# Trapped gas in a sealed pressure sensor: stiffness and thermal error

A diaphragm closes a cavity that holds a fixed amount of ideal gas. The absolute pressure outside is $p$, and the absolute pressure inside is $P$. In a chosen reference state the outside pressure is $p_0$, and the gas has pressure $P_0$, temperature $T_0$ and volume $V_0$. The diaphragm may already be deflected in this state.

From there, $v$ denotes the volume swept by the diaphragm, counted positive inward, so the cavity volume is $V=V_0-v$. Small changes from the reference state are $\delta p$, $\delta P$ and $\delta T$. The volume compliance of the diaphragm is

$$C_d=\frac{dv}{d(p-P)} .$$

Four premises hold throughout: the gas is in equilibrium at one temperature $T$, the other cavity walls are rigid, the diaphragm's elastic response does not depend on temperature, and the amount of gas is constant unless a problem changes it.

## Problem 1: The compliance of a clamped plate

A circular plate of radius $a$ and thickness $h$ is clamped at its edge and carries a uniform net pressure $q=p-P$. It has Young's modulus $E$, Poisson's ratio $\nu$ and no in-plane tension. Find $C_d$ for a thin plate with small deflection. Evaluate it for a model barometer with the assumed values $a=$ 250 µm, $h=$ 15 µm, $E=$ 160 GPa and $\nu=$ 0.2. The cavity is a cylinder of the same radius with an assumed depth of 2 µm when the plate is flat. In the reference state $p_0=$ 100 kPa and $P_0=$ 10 Pa.

### Solution

The deflection $w(r)$ obeys the plate equation

$$D\nabla^4 w=q,\qquad D=\frac{Eh^3}{12(1-\nu^2)} .$$

Try $w=A(a^2-r^2)^2$. Both $w$ and $dw/dr$ vanish at $r=a$, as clamping requires. Applying the radial Laplacian once gives

$$\nabla^2(a^2-r^2)^2=16r^2-8a^2,$$

and applying it again gives 64. Hence $A=q/(64D)$ and

$$w(r)=\frac{q}{64D}(a^2-r^2)^2 .$$

The volume between the flat and the deflected plate is

$$\int_0^a 2\pi r\,w(r)\,dr=\frac{\pi q}{64D}\int_0^{a^2}s^2\,ds=\frac{\pi a^6}{192D}\,q,$$

where $s=a^2-r^2$. Since this volume is proportional to $q$,

$$C_d=\frac{\pi a^6}{192D}.$$

For the model barometer, $C_d=$ 0.0852 µm³/Pa. The centre deflection in the reference state, $w(0)=(p_0-P_0)a^4/(64D)$, is 0.130 µm. This is less than one fiftieth of the plate thickness, in line with the small-deflection premise, and it is less than the cavity depth, so the plate does not touch the floor.

The reference volume is the flat-plate volume less the volume already swept:

$$V_0=\pi a^2 d-C_d(p_0-P_0),$$

where $d$ is the cavity depth. Its value is 3.84 × 10⁵ µm³.

## Problem 2: The gas as a spring

Find the cavity pressure after the gas has been heated to $T$ and the diaphragm has swept a volume $v$. Then find its first-order change and the stiffness of the gas against a swept volume.

### Solution

For a fixed amount of ideal gas, $PV/T$ is constant. With $V=V_0-v$,

$$P(v,T)=P_0\,\frac{T}{T_0}\,\frac{V_0}{V_0-v}.$$

The two partial derivatives in the reference state are

$$\frac{\partial P}{\partial T}=\frac{P_0}{T_0},\qquad \frac{\partial P}{\partial v}=\frac{P_0}{V_0}.$$

To first order in $\delta T$ and $v$, therefore,

$$\delta P=P_0\left(\frac{\delta T}{T_0}+\frac{v}{V_0}\right).$$

The second derivative is the isothermal gas stiffness $P_0/V_0$, in pressure per swept volume. Its inverse, $V_0/P_0$, is the compliance of the gas. Inward motion and heating both raise the cavity pressure.

## Problem 3: Diaphragm and gas together

The outside pressure changes by $\delta p$ and the temperature by $\delta T$. Find the swept volume $v$ to first order. Interpret the result as a sum of stiffnesses, and find its limits for a very stiff and a very soft diaphragm.

### Solution

The diaphragm responds to the change in net pressure:

$$v=C_d(\delta p-\delta P).$$

Insert the gas pressure from Problem 2:

$$v=C_d\left(\delta p-P_0\frac{\delta T}{T_0}-\frac{P_0}{V_0}v\right).$$

Collecting the terms in $v$ gives

$$v=\frac{C_d\left(\delta p-P_0\,\delta T/T_0\right)}{1+P_0C_d/V_0}.$$

Dividing numerator and denominator by $C_d$ shows the stiffnesses:

$$v=\frac{\delta p-P_0\,\delta T/T_0}{1/C_d+P_0/V_0}.$$

The diaphragm stiffness $1/C_d$ and the gas stiffness $P_0/V_0$ add, because both elements undergo the same swept volume. The ratio of gas stiffness to diaphragm stiffness is the loading factor

$$\beta=\frac{P_0C_d}{V_0}.$$

The limits are taken at fixed $P_0$ and $V_0$. For a very stiff diaphragm, $C_d\to0$, the ratio $v/C_d$ tends to $\delta p-P_0\,\delta T/T_0$, so the swept volume itself tends to zero in proportion to $C_d$. For a very soft diaphragm, $C_d\to\infty$, the swept volume tends to

$$v=V_0\left(\frac{\delta p}{P_0}-\frac{\delta T}{T_0}\right),$$

in which the gas alone sets the volume.

## Problem 4: The error as a pressure

A readout converts $v$ into pressure with a calibration made at $T_0$. Find the first-order error of the reading after a temperature change $\delta T$. Show which quantities depend on $C_d$, and illustrate this for a change of 1 K at $T_0=$ 300 K. Use the model values of $C_d$ and $V_0$, a doubled compliance at the same $V_0$, and reference gas pressures of 10 Pa and 1.00 × 10⁵ Pa.

### Solution

At $\delta T=0$ the result of Problem 3 gives the calibration slope

$$S=\frac{dv}{dp}=\frac{C_d}{1+P_0C_d/V_0}.$$

The readout reports $\delta p_\text{read}=v/S$. With the full expression for $v$,

$$\delta p_\text{read}=\delta p-P_0\frac{\delta T}{T_0}.$$

The input-referred thermal error is

$$e=\delta p_\text{read}-\delta p=-P_0\frac{\delta T}{T_0}.$$

Heating makes the sensor read low, because the warmer gas pushes the diaphragm outward. The swept volume caused by heating, $-SP_0\,\delta T/T_0$, does depend on $C_d$. The response to outside pressure carries the same factor $S$, so this factor cancels when the error is expressed as a pressure.

| $P_0$ (Pa) | Compliance | $\beta$ | $v$ from heating (µm³) | $e$ (Pa) |
|---|---|---|---|---|
| 10 | $C_d$ | 2.22 × 10⁻⁶ | −0.00284 | −0.0333 |
| 10 | $2C_d$ | 4.44 × 10⁻⁶ | −0.00568 | −0.0333 |
| 1.00 × 10⁵ | $C_d$ | 0.0222 | −27.8 | −333 |
| 1.00 × 10⁵ | $2C_d$ | 0.0444 | −54.4 | −333 |

At equal $P_0$, doubling the compliance changes the swept volume and leaves $e$ unchanged. A softer diaphragm therefore gives more signal per pascal without reducing this error. Lowering $P_0$ reduces the error in proportion.

## Problem 5: Finite changes

Let the diaphragm obey $p-P=L(v)$, where $L$ is continuous, increasing and independent of temperature, but need not be linear. The readout uses the full calibration curve measured at $T_0$. Find the thermal error at temperature $T$ without linearizing.

### Solution

At temperature $T$ the true outside pressure is

$$p=L(v)+P_0\frac{T}{T_0}\frac{V_0}{V_0-v}.$$

The calibration assigns to the same $v$ the pressure

$$p_\text{read}=L(v)+P_0\frac{V_0}{V_0-v}.$$

For $v<V_0$ both terms on the right increase with $v$, so each reading belongs to one value of $v$. Subtracting the two equations removes $L$:

$$e=p_\text{read}-p=-P_0\,\frac{T-T_0}{T_0}\,\frac{V_0}{V_0-v}.$$

The factor $P_0V_0/(V_0-v)$ is the gas pressure that the cavity would have at the same deflection and at $T_0$. At $v=0$ the formula reduces to that of Problem 4, even for a finite temperature change.

At a given deflection, the error is independent of the diaphragm law. At a given outside pressure, the compliance enters through the value of $v$. The independence from $C_d$ found in Problem 4 is thus a first-order statement about the reference state.

## Problem 6: A wafer-bonded barometer with a getter

The model barometer of Problem 1 is sealed by wafer bonding and contains a getter. The residual gas has $P_0=$ 10 Pa at $T_0=$ 300 K and $p_0=$ 100 kPa. The sensor is calibrated at $T_0$ and then warmed by 50 K.

1. Find the loading factor and the first-order thermal error near $p_0$.
2. Find the thermal error at an outside pressure of 30 kPa with the formula of Problem 5.
3. The reading is corrected with a measured temperature. Find the temperature error that leaves a pressure error of magnitude 0.1 Pa near $p_0$.
4. After calibration the getter captures an assumed 5 % of the residual gas. Find the resulting first-order error at $T_0$.

### Solution

**Part 1.** The loading factor is $\beta=P_0C_d/V_0=$ 2.22 × 10⁻⁶. The gas thus adds this fraction of the diaphragm stiffness. The thermal error is

$$e=-P_0\frac{\delta T}{T_0},$$

which gives −1.67 Pa. This value follows from the residual pressure and the two temperatures; the assumed plate dimensions and elastic constants do not enter it.

**Part 2.** The plate is linear, so $L(v)=p_0-P_0+v/C_d$. Let $y=v/V_0$, and let $p_1$ and $T_1$ be the new outside pressure and temperature. The pressure balance becomes

$$y=\frac{C_d}{V_0}\left[p_1-p_0+P_0-\frac{P_0T_1/T_0}{1-y}\right].$$

Its numerical solution is $y=$ −0.0155. The negative sign means that the diaphragm has moved outward from its reference position. The error is

$$e=-P_0\,\frac{T_1-T_0}{T_0}\,\frac{1}{1-y},$$

or −1.641 Pa. Its magnitude is smaller than in Part 1 because the cavity volume is larger and the gas pressure correspondingly lower. This small shift does depend on the assumed plate and cavity.

The outside pressure $p_1$ is varied at a fixed warming of 50 K and a fixed $P_0=$ 10 Pa, for the model plate and for a plate with half its Young's modulus, hence twice its compliance, over a cavity of the same depth. Both curves meet the first-order value at $p_0$, where the compliance has practically no influence. Away from $p_0$ they separate, and the softer plate departs further from the first-order value.

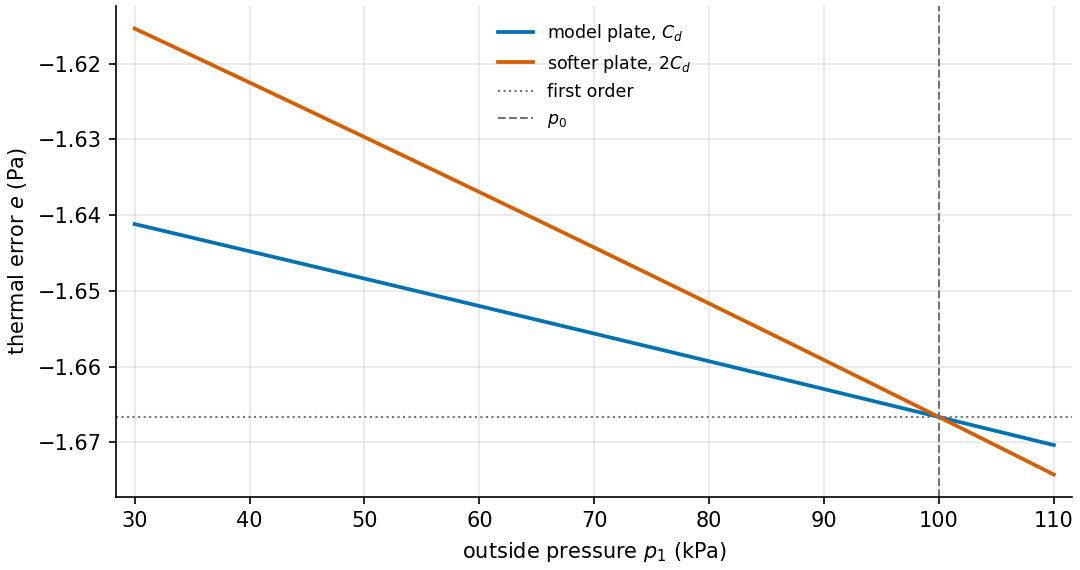

**Part 3.** The correction adds $P_0\,\delta T/T_0$ to the reading. If the measured temperature is wrong by $u_T$, the corrected pressure is wrong by $P_0u_T/T_0$. The permitted magnitude is therefore

$$|u_T|=\frac{T_0}{P_0}\,|e|,$$

which equals 3 K.

**Part 4.** When the amount of gas $n$ can change, the constant quantity is $PV/(nT)$. The first-order gas pressure becomes

$$\delta P=P_0\left(\frac{\delta n}{n_0}+\frac{\delta T}{T_0}+\frac{v}{V_0}\right).$$

The relative change $\delta n/n_0$ enters in the same way as $\delta T/T_0$. Repeating the steps of Problems 3 and 4 gives

$$e=-P_0\left(\frac{\delta n}{n_0}+\frac{\delta T}{T_0}\right).$$

Captured gas means $\delta n<0$, so the reading rises. At $T_0$ the error is 0.500 Pa. A temperature measurement cannot reveal this contribution, since it occurs at $\delta T=0$. Like the thermal error, it is proportional to $P_0$ and independent of $C_d$ to first order.